# The $\hbar^2$ tunnelling correction for an anharmonic barrier: a sign slip and its repair

The third and fourth derivatives of a barrier enter the tunnelling factor at the same order, $\hbar^2$, as its curvature. Section 2 computes their share **wrongly**: the equations tagged W are false for $V_4\neq0$. The correct result is (13).

## 1. Premises and model

A particle of mass $m$ moves along one coordinate $x$. The potential is smooth and has a single maximum, of height $V_0$. It tends to $0$ on the reactant side and to a limit at or below $0$ on the product side. With $x$ measured from the top,

$$V(x)=V_0-\tfrac12m\omega^2x^2+\tfrac16V_3x^3+\tfrac1{24}V_4x^4+\dots\tag{1}$$

Here $\omega$ is real and positive. $V_3$ and $V_4$ are derivatives of $V$ itself, not of the inverted potential.

Let $P(E)$ be the transmission probability and $\beta=1/k_BT$. The tunnelling factor is the quantum thermal flux divided by the classical one:

$$\kappa=\beta\int_0^\infty e^{-\beta(E-V_0)}P(E)\,dE.\tag{2}$$

Write $u=\beta\hbar\omega$ and $s=\beta V_0$. Orders in $\hbar$ refer to $\hbar\to0$ at fixed $m$, $\beta$ and $V(x)$.

**Continuation rule.** We take the rule of semiclassical transition-state theory as a premise. The levels of a well of frequency $\Omega$ form a power series in $\hbar\nu$ and $\hbar^2$, where $\nu=n+\tfrac12$. Continue this series to the barrier, at fixed $V_3,V_4,\dots$, by

$$\Omega\to i\omega,\qquad \nu\to\frac{i\theta}{\pi},\qquad\text{and set}\quad P=\frac1{1+e^{2\theta}}.\tag{3}$$

The continued series $E(\theta)$ then fixes $P(E)$. The signs in (3) make $\theta$ grow as $E$ falls. For a parabola the rule gives $\theta=\pi(V_0-E)/\hbar\omega$, and (3) is the known transmission of the parabolic barrier.

**Model.** The symmetric Eckart barrier is $V=V_0\operatorname{sech}^2(x/a)$. From $\operatorname{sech}^2z=1-z^2+\tfrac23z^4-\dots$,

$$m\omega^2=\frac{2V_0}{a^2},\qquad V_3=0,\qquad V_4=\frac{16V_0}{a^4}=\frac{4m^2\omega^4}{V_0}.\tag{4}$$

Define $\alpha=2\pi V_0/\hbar\omega=2\pi s/u$. For $\alpha>\pi/2$, Eckart's solution of the Schrödinger equation gives

$$P_{\rm E}(E)=\frac{\sinh^2\!\big(\alpha\sqrt{E/V_0}\big)}{\sinh^2\!\big(\alpha\sqrt{E/V_0}\big)+\cosh^2\delta},\qquad \delta=\sqrt{\alpha^2-\frac{\pi^2}{4}}.\tag{5}$$

Let $\kappa_{\rm E}$ be the integral (2) with $P=P_{\rm E}$, evaluated by quadrature. It does not use rule (3), so it can test what follows from that rule.

For a model of H + H₂ we assume $V_0$ = 0.4 eV and $\hbar\omega$ = 0.2 eV, so that $\alpha$ = 12.57. The temperature runs from 1000 to 2000 K. Since $\kappa_{\rm E}$ is a function of $u$ and $s$, no separate values of $m$ and $a$ are needed. All numbers below belong to this model.

## 2. The wrong attempt

*This derivation contains a sign error and ends in a wrong answer.*

**Step 1: levels of a well.** Take (1) with $+\tfrac12m\Omega^2x^2$ as its quadratic term. In ladder operators $x=\ell\,(b+b^\dagger)$, with $\ell^2=\hbar/2m\Omega$. The cubic term scales as $\hbar^{3/2}$ and has no diagonal element. The quartic term scales as $\hbar^2$, and level spacings scale as $\hbar$. Order $\hbar^2$ therefore consists of first order in $V_4$ and second order in $V_3$.

For the quartic term,

$$\langle n|(b+b^\dagger)^4|n\rangle=6n^2+6n+3=6\nu^2+\tfrac32 .$$

The operator $(b+b^\dagger)^3$ connects $n$ to $n'=n\pm1$ and $n\pm3$. Its squared elements, divided by $n-n'$, add up to

$$-\frac{(n+1)(n+2)(n+3)}{3}-9(n+1)^3+9n^3+\frac{n(n-1)(n-2)}{3}=-\Big(30\nu^2+\frac72\Big).$$

Multiply the first result by $V_4\ell^4/24$ and the second by $(V_3\ell^3/6)^2/\hbar\Omega$. This gives the levels of second-order vibrational perturbation theory,

$$E_n=V_0+G_\Omega+\hbar\Omega\,\nu+X_\Omega\,\nu^2+O(\hbar^3),\tag{6}$$

with the constant term and the anharmonicity constant

$$G_\Omega=\frac{\hbar^2V_4}{64m^2\Omega^2}-\frac{7\hbar^2V_3^2}{576m^3\Omega^4},\qquad X_\Omega=\frac{\hbar^2V_4}{16m^2\Omega^2}-\frac{5\hbar^2V_3^2}{48m^3\Omega^4}.\tag{7}$$

**Step 2: pass to the barrier.** Under (3), $\hbar\Omega\nu$ becomes $-\hbar\omega\theta/\pi$ and $\nu^2$ becomes $-\theta^2/\pi^2$. Hence

$$E(\theta)=V_0+G-\frac{\hbar\omega}{\pi}\,\theta-\frac{X}{\pi^2}\,\theta^2+O(\hbar^3),\tag{8}$$

where $G$ and $X$ are the constants of the barrier. The attempt copies them from (7), writing $\omega$ for $\Omega$:

$$G_{\rm W}=\frac{\hbar^2V_4}{64m^2\omega^2}-\frac{7\hbar^2V_3^2}{576m^3\omega^4},\qquad X_{\rm W}=\frac{\hbar^2V_4}{16m^2\omega^2}-\frac{5\hbar^2V_3^2}{48m^3\omega^4}.\tag{W1}$$

**Step 3: thermal average.** Integrate (2) by parts, using $P(0)=0$. By (3), $|dP|=\tfrac12\operatorname{sech}^2\theta\,d\theta$, so

$$\kappa=\big\langle e^{-\beta[E(\theta)-V_0]}\big\rangle,\qquad \langle f\rangle=\int_{-\infty}^{\infty}\tfrac12\operatorname{sech}^2\theta\;f(\theta)\,d\theta.\tag{9}$$

Energies at a fixed distance from the top have $|\theta|$ of order $1/\hbar$, where the weight is exponentially small. Taking the whole real line as the range therefore changes no coefficient of the series in $\hbar$. The weight is even, and its moments are

$$\langle1\rangle=1,\qquad\langle\theta^2\rangle=\frac{\pi^2}{12},\qquad\langle\theta^4\rangle=\frac{7\pi^4}{240}.$$

Insert (8). Since $u$ is of order $\hbar$, while $G$ and $X$ are of order $\hbar^2$,

$$e^{-\beta(E-V_0)}=1+\frac{u\theta}{\pi}+\frac{u^2\theta^2}{2\pi^2}+\frac{\beta X\theta^2}{\pi^2}-\beta G+O(\hbar^3).$$

This is a series in $\hbar\theta$ and $\hbar^2$. Each odd power of $\hbar$ thus comes with an odd power of $\theta$ and averages to zero, which leaves

$$\kappa=1+\frac{u^2}{24}+\beta\Big(\frac{X}{12}-G\Big)+O(\hbar^4).\tag{10}$$

**Step 4: the wrong answer.** Put (W1) into (10) and keep the terms through $\hbar^2$:

$$\kappa_{\rm W}=1+\frac{u^2}{24}+\beta\hbar^2\left[-\frac{V_4}{96m^2\omega^2}+\frac{V_3^2}{288m^3\omega^4}\right].\tag{W2}$$

For the Eckart barrier, (4) turns this into

$$\kappa_{\rm W}=1+\frac{u^2}{24}\Big(1-\frac1{s}\Big),\tag{W3}$$

and the energy relation behind it is

$$\frac{E_{\rm W}(\theta)}{V_0}=1+\frac{\pi^2}{4\alpha^2}-\frac{2\theta}{\alpha}-\frac{\theta^2}{\alpha^2}.\tag{W4}$$

## 3. The symptom

(W2) has the right dimensions. For $V_3=V_4=0$ it reduces to Wigner's factor $1+u^2/24$. Neither check involves the sign of the quartic term, so neither detects the error. The following three do.

**(a) A wider barrier comes out more transparent.** Let $\hbar\to0$ at a fixed energy $0<E<V_0$. In this limit $\theta$ must approach the WKB integral between the turning points,

$$\theta_{\rm cl}=\frac1\hbar\int\sqrt{2m\,[V(x)-E]}\;dx .$$

For $z\neq0$, $\operatorname{sech}^2z=1-\tanh^2z>1-z^2$. The Eckart barrier thus lies above the parabola with the same top and curvature. Its integral must exceed that of the parabola:

$$\frac{\theta_{\rm cl}}{\alpha}>\frac12\Big(1-\frac{E}{V_0}\Big).$$

In (W4) the constant $\pi^2/4\alpha^2$ vanishes in this limit, while $\theta/\alpha$ stays finite. What remains is

$$\frac{\theta}{\alpha}=\frac12\Big(1-\frac E{V_0}\Big)-\frac12\Big(\frac\theta\alpha\Big)^2,$$

which lies *below* the parabolic value. At $E=V_0/2$ the parabola has $\theta/\alpha=1/4$, the WKB integral gives 0.293, and (W4) gives 0.225. The sign of $X_{\rm W}$ is wrong. This test needs no solution of the Schrödinger equation.

**(b) Half transmission falls on the wrong side of the top.** By (3), $P=\tfrac12$ at $\theta=0$. By (8), the energy there is $V_0+G$. The attempt puts this point above the top, at

$$E-V_0=G_{\rm W}=+\frac{(\hbar\omega)^2}{16V_0},$$

which is 6.25 meV in the model. Solving $P_{\rm E}=\tfrac12$ with (5) gives $E-V_0$ = −6.25 meV. The size agrees and the sign is opposite, so $G_{\rm W}$ is wrong too.

**(c) The remainder is not of order $\hbar^4$.** Replace $\hbar$ by $\lambda\hbar$ at fixed mass, potential and temperature. Then $u\to\lambda u$ and $\alpha\to\alpha/\lambda$, while $s$ is unchanged. If (W3) held, $24(\kappa_{\rm E}-1)/u^2$ would tend to $1-1/s$, which is 0.677 at 1500 K. Quadrature at that temperature gives:

| $\lambda$ | $24(\kappa_{\rm E}-1)/u^2$ | $\kappa_{\rm E}-\kappa_{\rm W}$ |
|---|---|---|
| 1 | 1.366 | 0.06871 |
| 1/2 | 1.334 | 0.01639 |
| 1/4 | 1.326 | 0.00405 |

The middle column approaches $1+1/s$ = 1.323 instead. A remainder of order $\hbar^4$ would shrink 16-fold when $\lambda$ is halved. The last halving shrinks it by a factor of 4.05, the mark of an error in the $\hbar^2$ coefficient itself.

## 4. The faulty line

The faulty line is **(W1)**. Step 2 used $\Omega=i\omega$ in the harmonic term but $\Omega=\omega$ in the two constants. Rule (3) applies to every $\Omega$ in the series:

$$\frac1{\Omega^2}\to-\frac1{\omega^2},\qquad\frac1{\Omega^4}\to+\frac1{\omega^4}.$$

Both $V_4$ terms carry $1/\Omega^2$ and must change sign. Both $V_3^2$ terms carry $1/\Omega^4$ and keep their sign, so (W1) has them right. Equations (6) to (10) are unaffected.

Writing (7) with the signed curvature $V_2=V''(0)$ removes the need for any substitution:

$$G=\frac{\hbar^2}{m}\left[\frac{V_4}{64V_2}-\frac{7V_3^2}{576V_2^2}\right],\qquad X=\frac{\hbar^2}{m}\left[\frac{V_4}{16V_2}-\frac{5V_3^2}{48V_2^2}\right].\tag{11}$$

These forms cover the well, $V_2=m\Omega^2$, and the barrier, $V_2=-m\omega^2$.

Comparison with (11) shows that (W1) holds the constants of a different barrier, one whose fourth derivative is $-V_4$. To quartic order, that barrier is narrower than the parabola where the Eckart barrier is wider. This accounts for symptom (a).

## 5. The mended derivation

Define two energies,

$$A=\frac{\hbar^2V_4}{m^2\omega^2},\qquad B=\frac{\hbar^2V_3^2}{m^3\omega^4}.$$

With $V_2=-m\omega^2$, (11) gives the line that replaces (W1):

$$G=-\frac{A}{64}-\frac{7B}{576},\qquad X=-\frac{A}{16}-\frac{5B}{48}.\tag{12}$$

The combination needed in (10) is

$$\frac X{12}-G=\Big(-\frac1{192}+\frac3{192}\Big)A+\Big(-\frac5{576}+\frac7{576}\Big)B=\frac A{96}+\frac B{288}.$$

In each bracket the second entry comes from the constant term $G$ and outweighs the first. Dropping $G$ would therefore reverse the sign of both anharmonic contributions.

**Result.** Under the premises of Section 1,

$$\boxed{\;\kappa=1+\frac{(\beta\hbar\omega)^2}{24}+\beta\hbar^2\left[\frac{V_4}{96m^2\omega^2}+\frac{V_3^2}{288m^3\omega^4}\right]+O(\hbar^4)\;}\tag{13}$$

At this order a cubic term of either sign raises $\kappa$. A quartic term raises it for $V_4>0$ and lowers it for $V_4<0$.

Call the sum through order $\hbar^2$ $\kappa_2$. For the symmetric Eckart barrier, (4) gives $A=4(\hbar\omega)^2/V_0$ and $B=0$, so

$$\kappa_2=1+\frac{u^2}{24}\Big(1+\frac1{\beta V_0}\Big).\tag{14}$$

**The symptoms are gone.** With (12), the energy relation (8) for this barrier reads

$$\frac{E(\theta)}{V_0}=\Big(1-\frac\theta\alpha\Big)^2-\frac{\pi^2}{4\alpha^2}+O(\hbar^3).$$

- (a) In the WKB limit, $\theta/\alpha=1-\sqrt{E/V_0}$. At $E=V_0/2$ this is 0.293, the value of the WKB integral.
- (b) Half transmission lies at $E-V_0=-(\hbar\omega)^2/16V_0$, below the top, as (5) requires.
- (c) From $\lambda=1/2$ to $\lambda=1/4$, the remainder $\kappa_{\rm E}-\kappa_2$ shrinks by a factor of 15.9, as befits order $\hbar^4$.

**Check of the quartic term without rule (3).** In (5), replace $\sinh$ and $\cosh$ by their growing exponentials. The relative changes are of order $e^{-2\alpha\sqrt{E/V_0}}$ and $e^{-2\delta}$. Near $E=0$, where the first is not small, $P_{\rm E}$ is itself of order $e^{-2\delta}$. No power of $\hbar$ in $\kappa_{\rm E}$ is affected, and

$$P_{\rm E}\simeq\frac1{1+e^{2\theta}},\qquad\theta=\delta-\alpha\sqrt{E/V_0}.$$

Solve for the energy, $E=V_0(\delta-\theta)^2/\alpha^2$, and use $\alpha=2\pi s/u$:

$$-\beta(E-V_0)=\frac{u\theta}{\pi}\sqrt{1-\frac{u^2}{16s^2}}+\frac{u^2}{16s}\Big(1-\frac{4\theta^2}{\pi^2}\Big).$$

Exponentiate, expand in $u$ at fixed $s$, and average as in (9). At order $u^2$ the first term gives $u^2/24$. The second gives $(u^2/16s)(1-\tfrac13)=u^2/24s$. Carrying the expansion to $u^4$ with $\langle\theta^4\rangle$,

$$\kappa_{\rm E}=1+\frac{u^2}{24}\Big(1+\frac1s\Big)+\frac{u^4}{5760}\Big(7-\frac6s-\frac6{s^2}\Big)+O(u^6).\tag{15}$$

This confirms (14) and supplies its leading remainder.

The mended and the wrong formula lie on opposite sides of Wigner's value 1, as the mirror-image lines $1+1/s$ and $1-1/s$, when $24(\kappa-1)/u^2$ is plotted against temperature for $V_0$ = 0.4 eV and $\hbar\omega$ = 0.2 eV. The quadrature result $\kappa_{\rm E}$ stays above the mended line and closes in on it between 1000 and 2000 K, as $u$ falls. The wrong line slopes the other way.

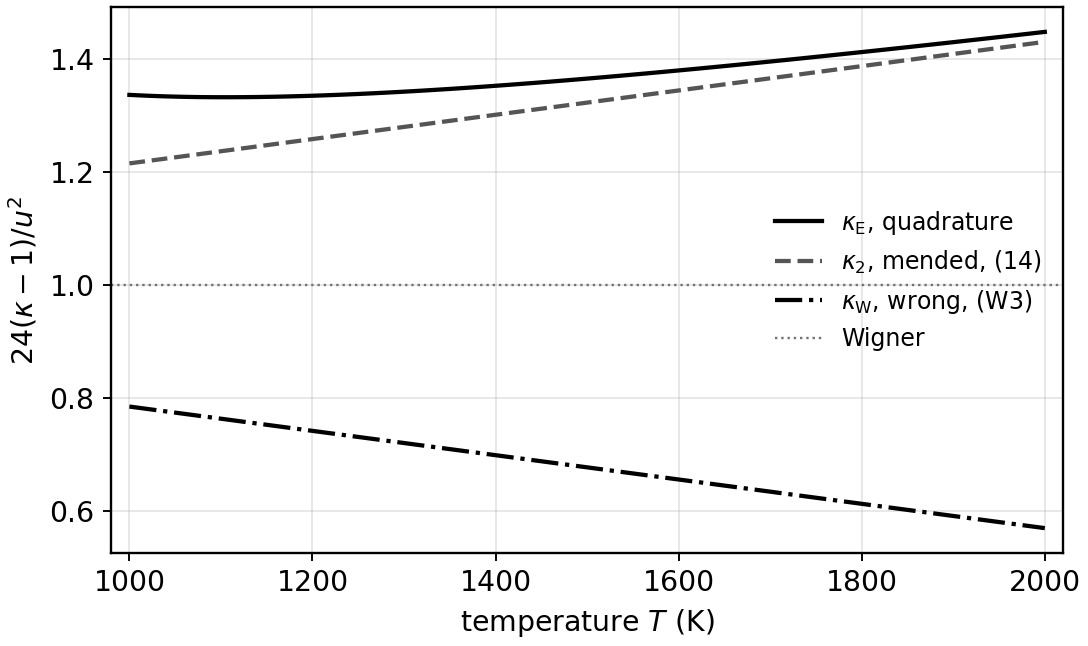

**Check of the cubic term.** The asymmetric Eckart barrier, with $q\ge p>0$, is

$$V=p^2-(p+q)^2\left[\frac1{1+e^{-x/L}}-\frac p{p+q}\right]^2 .$$

Its top, at $x=L\ln(p/q)$, lies $V_0=p^2$ above the reactants and $q^2$ above the products. Differentiation there gives $m\omega^2=2p^2q^2/(p+q)^2L^2$ and

$$A=(\hbar\omega)^2\,\frac{22pq-7p^2-7q^2}{2p^2q^2},\qquad B=(\hbar\omega)^2\,\frac{9(p-q)^2}{2p^2q^2}.$$

With exponentially small terms dropped as before, Eckart's transmission probability for this barrier is $1/(1+e^{2\theta})$ with

$$\theta=\frac{\pi L\sqrt{2m}}{\hbar}\left[\sqrt{(p+q)^2-\frac{\hbar^2}{8mL^2}}-\sqrt E-\sqrt{E-p^2+q^2}\right].$$

Expand the first root to first order in $\hbar^2$ and the other two to second order in $E-V_0$. Solving for $E$ gives the form (8), with

$$G=-\frac{(\hbar\omega)^2}{16pq},\qquad X=-(\hbar\omega)^2\,\frac{p^2-pq+q^2}{4p^2q^2}.$$

Inserting the above $A$ and $B$ into (12) gives the same two expressions. As $B/A$ varies with $q/p$, this checks all four coefficients in (12).

## 6. Size of the error

Subtract (13), taken through order $\hbar^2$, from (W2). The cubic terms cancel, and the quartic term counts twice:

$$\kappa_{\rm W}-\kappa_2=-\frac{\beta\hbar^2V_4}{48m^2\omega^2}.$$

For the symmetric Eckart barrier,

$$\kappa_{\rm W}-\kappa_2=-\frac{\beta(\hbar\omega)^2}{12V_0},\qquad\frac{\kappa_2-\kappa_{\rm W}}{\kappa_2-1}=\frac{2}{1+\beta V_0}.\tag{16}$$

The second ratio is the share of the $\hbar^2$ correction that the slip removes. The H + H₂ model gives:

| | 1000 K | 1500 K | 2000 K |
|---|---|---|---|
| $u$ | 2.32 | 1.55 | 1.16 |
| $s=\beta V_0$ | 4.64 | 3.09 | 2.32 |
| $\kappa_{\rm W}$, wrong, (W3) | 1.1761 | 1.0675 | 1.0319 |
| Wigner, $1+u^2/24$ | 1.2244 | 1.0998 | 1.0561 |
| $\kappa_2$, mended, (14) | 1.2728 | 1.1320 | 1.0803 |
| $\kappa_{\rm E}$, quadrature | 1.3000 | 1.1362 | 1.0813 |
| slip, $\kappa_2-\kappa_{\rm W}$ | 0.0967 | 0.0645 | 0.0484 |
| remainder, $\kappa_{\rm E}-\kappa_2$ | 0.0273 | 0.0042 | 0.0010 |
| $u^4$ term of (15) | 0.0273 | 0.0044 | 0.0010 |
| $\kappa_{\rm W}/\kappa_{\rm E}-1$, in % | -9.53 | -6.05 | -4.56 |
| $\kappa_2/\kappa_{\rm E}-1$, in % | -2.10 | -0.37 | -0.09 |

- The rate is proportional to $\kappa$. The wrong formula underestimates it by 9.5 % at 1000 K and by 4.6 % at 2000 K.
- At all three temperatures $\kappa_{\rm W}<1+u^2/24<\kappa_2<\kappa_{\rm E}$. The attempt is thus further from $\kappa_{\rm E}$ than leaving out the anharmonicity altogether.
- The slip exceeds the remainder of the mended formula at all three temperatures, by a factor of 3.5 at 1000 K and 49 at 2000 K.
- By (16) the slip falls as $1/T$, whereas Wigner's term falls as $1/T^2$. The share of the correction lost therefore grows on heating, from 35 % at 1000 K to 60 % at 2000 K.
- (W3) drops below 1 for $T>V_0/k_B$, which is 4642 K. Between 1000 and 2000 K it stays above 1, so the sign of $\kappa_{\rm W}-1$ gives no warning there.
- To order $\hbar^2$, (16) reads $\kappa_{\rm W}=\kappa_2\,e^{-\beta\Delta}$ with $\Delta=(\hbar\omega)^2/12V_0$. The slip acts on the rate like a spurious, temperature-independent rise of the barrier by 8.33 meV.